# The magic collection angle with a convergent probe: a wrong attempt and its repair

The magic angle is the collection semi-angle at which the energy-loss near-edge structure of a uniaxial crystal does not depend on the orientation of the crystal. The attempt below is **wrong**: it inserts the angle of a convergent probe into a result derived for parallel illumination. At each prompt, make your prediction before reading on.

## Setting and premises

Electrons accelerated through 80 kV excite the oxygen K edge of rutile TiO₂. Rutile is tetragonal, with compiled lattice constants of 4.59308 Å across the fourfold axis and 2.95889 Å along it (Burdett 1987). Summed over the oxygen sites of a cell, the tensor $S$ of dipole transition strengths is therefore uniaxial, with principal values $S_\parallel$ along that axis and $S_\perp$ across it. The axis makes an angle $\chi$ with the beam axis $z$.

We take an assumed energy loss $E$ of 530 eV, so the numbers below belong to this model. The probe has a convergence semi-angle $\alpha$ of 6.0 mrad. We seek the semi-angle $b$ of a circular collection aperture centred on the beam axis.

The premises are these:

- Scattering is single and is treated in the first Born approximation and the dipole limit, without diffraction.
- The momentum transfer is kept to first order in the angles and in $E$.
- The probe fills a disc of incident directions uniformly. The signal is averaged over a wide scan of probe positions, which removes interference between these directions.

With electron speed $v$ and momentum $p=\hbar k$, define

$$\beta=\frac vc,\qquad \theta_E=\frac{E}{pv},\qquad \theta_0=\theta_E\sqrt{1-\beta^2}.$$

Here $\beta^2$ is 0.252, $\theta_E$ is 3.55 mrad and $\theta_0$ is 3.07 mrad.

## The wrong attempt

One of the following four lines is faulty.

**Line 1.** A deflection through $\theta$ at azimuth $\phi$ transfers the wave vector $\mathbf q=k(\theta\cos\phi,\ \theta\sin\phi,\ \theta_E)$. The relativistic dipole cross-section is

$$\frac{d^2\sigma}{d\Omega\,dE}\propto\frac{\mathbf Q\cdot S\,\mathbf Q}{\left[q^2-(E/\hbar c)^2\right]^2},\qquad \mathbf Q=\mathbf q-\beta^2q_z\hat{\mathbf z}.$$

With $u=\theta/\theta_0$ and $E/\hbar c=\beta k\theta_E$, the denominator is $k^4\theta_0^4(1+u^2)^2$, and $\mathbf Q=k\theta_0\,(u\cos\phi,\ u\sin\phi,\ \sqrt{1-\beta^2})$.

**Line 2.** Let $w(u)$ be the fraction of electrons deflected by $u$ that enter the aperture. Integration over $\phi$ removes the off-diagonal elements of $S$ and leaves the signal

$$I\propto W_t\,(S_{xx}+S_{yy})+W_zS_{zz}=W_t\operatorname{tr}S+(W_z-W_t)\,S_{zz},$$

where

$$W_t=\frac{K_1-K_2}{2},\qquad W_z=(1-\beta^2)K_2,\qquad K_n=\int_0^\infty\frac{w(u)\,2u\,du}{(1+u^2)^n}.$$

The trace is independent of orientation, while $S_{zz}=S_\parallel\cos^2\chi+S_\perp\sin^2\chi$. The dependence on $\chi$ thus vanishes when $W_z=W_t$, that is, when

$$K_1=(3-2\beta^2)K_2.\tag{1}$$

**Line 3.** For parallel illumination, $w=1$ for $\theta<b$ and $w=0$ beyond. With $x=b^2/\theta_0^2$ the integrals are $K_1=\ln(1+x)$ and $K_2=x/(1+x)$, so

$$\ln(1+x)=(3-2\beta^2)\frac{x}{1+x}.\tag{2}$$

The positive root $x_M$ is 8.26, and the corresponding angle $b_M=\theta_0\sqrt{x_M}$ is 8.83 mrad.

**Line 4.** With the convergent probe, the largest deflection that enters the aperture is $\alpha+b$. Insert this angle in place of $b$ in Eq. (2). Then $\alpha+b=b_M$, and the **wrong answer** is a collection semi-angle of 2.83 mrad.

> **Predict.** With this aperture, follow a spectral feature that has $S_\perp=0$ while the crystal turns from $\chi=0$ to $\chi=\pi/2$. Does the feature grow, weaken or stay the same?

## The symptom

It weakens, although a magic aperture must leave it unchanged. By Line 2, its signal is proportional to $W_z$ at $\chi=0$ and to $W_t$ at $\chi=\pi/2$. The difference is

$$W_t-W_z=\int_0^\infty w(u)\,G(u)\,du,\qquad G(u)=\frac{u\left[u^2-2(1-\beta^2)\right]}{(1+u^2)^2}.$$

The function $G$ is negative below $u_0=\sqrt{2(1-\beta^2)}$ and positive above it. Equation (2) says that the two parts cancel when they are integrated with equal weight up to $u_M=\sqrt{x_M}$.

For the probe, a deflection $\theta$ shifts the whole disc of incident directions. The collected fraction $w$ is the overlap area of two discs, of radii $\alpha$ and $b$ and with centres $\theta$ apart, divided by $\pi\alpha^2$. It is constant up to $\theta=|\alpha-b|$ and then falls to zero at $\alpha+b$, which the attempt has set equal to $b_M$.

Since $G$ integrates to zero over this range, we may subtract a constant from $w$:

$$W_t-W_z=\int_0^{u_M}\left[w(u)-w(u_0)\right]G(u)\,du<0.$$

The inequality holds because the bracket is non-negative where $G<0$, non-positive where $G>0$, and not zero throughout. The rule $\alpha+b=b_M$ therefore fails for every $\alpha$ between zero and $b_M$.

> **Predict.** Which line is at fault, and which equation can be kept?

## The faulty line

Line 4 is at fault. In Eq. (2), $b$ marks the edge of a step-shaped $w$, and that step came from parallel illumination. Replacing $b$ by $\alpha+b$ keeps the step, so it weights the large deflections as heavily as the small ones, although a smaller fraction of them is collected. Equation (1) was derived for any axially symmetric $w$ and can be kept.

## The mended derivation

Measure the incident and final directions, $\mathbf u_i$ and $\mathbf u_f$, in units of $\theta_0$. Put $t=u_i^2$, $y=u_f^2$ and $s=\alpha^2/\theta_0^2$. Averaging over the incident disc and integrating over the aperture gives

$$K_n=\frac1s\int_0^s dt\int_0^x dy\,\left\langle\left(1+t+y-2\sqrt{ty}\cos\psi\right)^{-n}\right\rangle,$$

where the brackets denote the mean over the angle $\psi$ between the two directions. This mean is $1/D$ for $n=1$ and $(1+t+y)/D^3$ for $n=2$, with

$$D(t,y)=\sqrt{(1+t+y)^2-4ty}.$$

Define $N=\tfrac12\left[1+s+x-D(s,x)\right]$. The double integrals are then

$$sK_2=N,\qquad sK_1=s\ln(1+x-N)+x\ln(1+s-N)-N.$$

To verify them, note that both right-hand sides vanish at $s=0$ and at $x=0$, and that their mixed derivatives $\partial^2/\partial s\,\partial x$ return the two means. Equation (1) becomes

$$\boxed{s\ln(1+x-N)+x\ln(1+s-N)=(4-2\beta^2)\,N.}\tag{3}$$

> **Predict.** Equation (3) has a 4 where Eq. (2) has a 3. How can the two agree as the convergence goes to zero?

For $s\to0$, $N/s\to x/(1+x)$. The second term on the left, divided by $s$, also tends to $x/(1+x)$. Dividing Eq. (3) by $s$ and moving this term to the right turns the 4 into a 3 and recovers Eq. (2).

> **Predict.** For our probe, does the mended aperture lie below or above $b_M$?

## The size of the error

It lies above. With $s$ equal to 3.81, numerical solution of Eq. (3) gives 9.16 for $x$, so the magic collection semi-angle is **9.30 mrad**. The table gives the weights for three apertures, all evaluated with the convergent probe.

| Choice of aperture | $b$ (mrad) | $W_z$ | $W_t$ | $W_z/W_t$ |
|---|---|---|---|---|
| Wrong attempt, $b_M-\alpha$ | 2.83 | 0.126 | 0.0823 | 1.54 |
| Parallel value, $b_M$ | 8.83 | 0.625 | 0.594 | 1.05 |
| Mended, Eq. (3) | 9.30 | 0.639 | 0.639 | 1.00 |

The attempt's correction for convergence has the wrong sign. It closes the aperture by 6.0 mrad, whereas Eq. (3) opens it by 0.47 mrad. The wrong angle is 70% too small.

Solving Eq. (3) for other convergence angles, still at 80 kV and an energy loss of 530 eV, shows that the wrong sign is not peculiar to our probe. In the plot of $b$ against $\alpha$, the mended angle and the wrong rule both start from $b_M$. The wrong rule then falls to zero as $\alpha$ approaches $b_M$, while the magic angle stays slightly above the parallel value over this whole range.

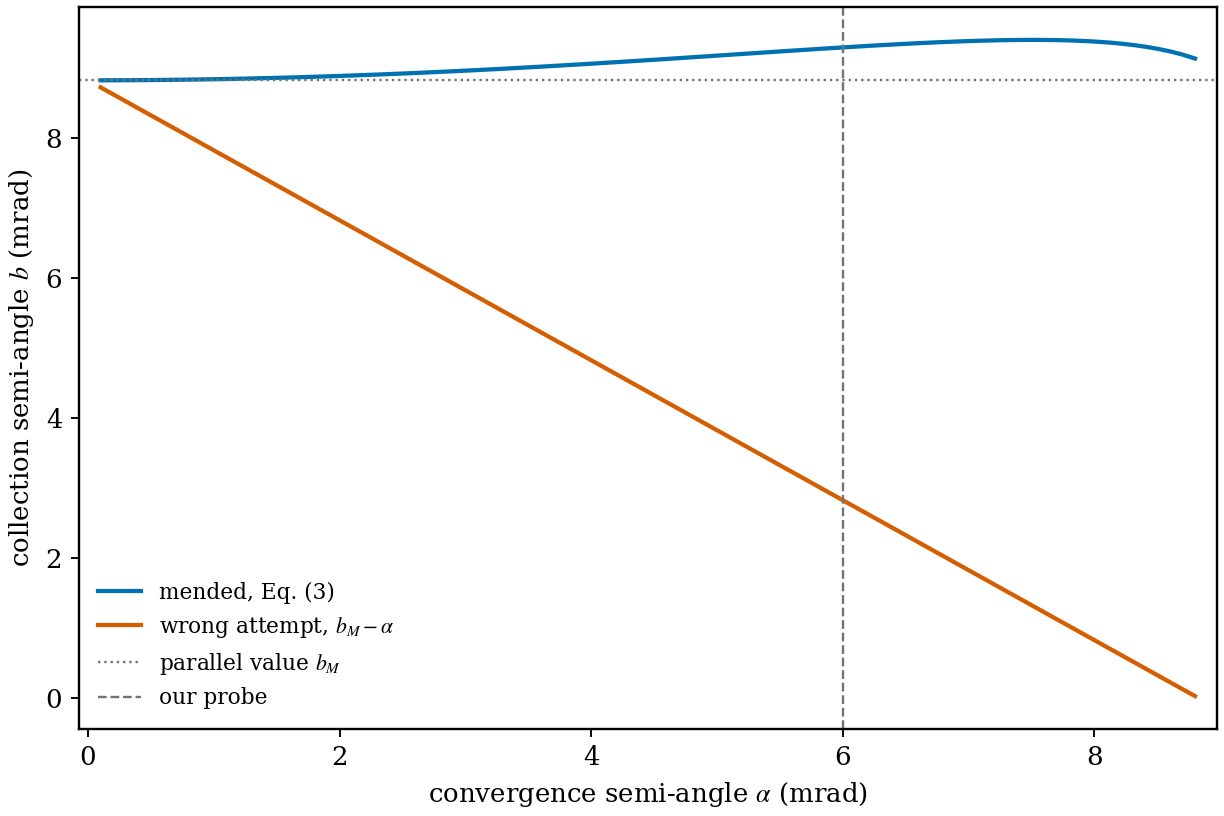

With the wrong aperture, a feature with $S_\perp=0$ loses 35% of its intensity between $\chi=0$ and $\chi=\pi/2$. With the parallel value it loses 4.8%, and with the mended aperture it stays constant. The orientation-averaged signal, proportional to $W_z+2W_t$, is also 6.6 times as large with the mended aperture as with the wrong one.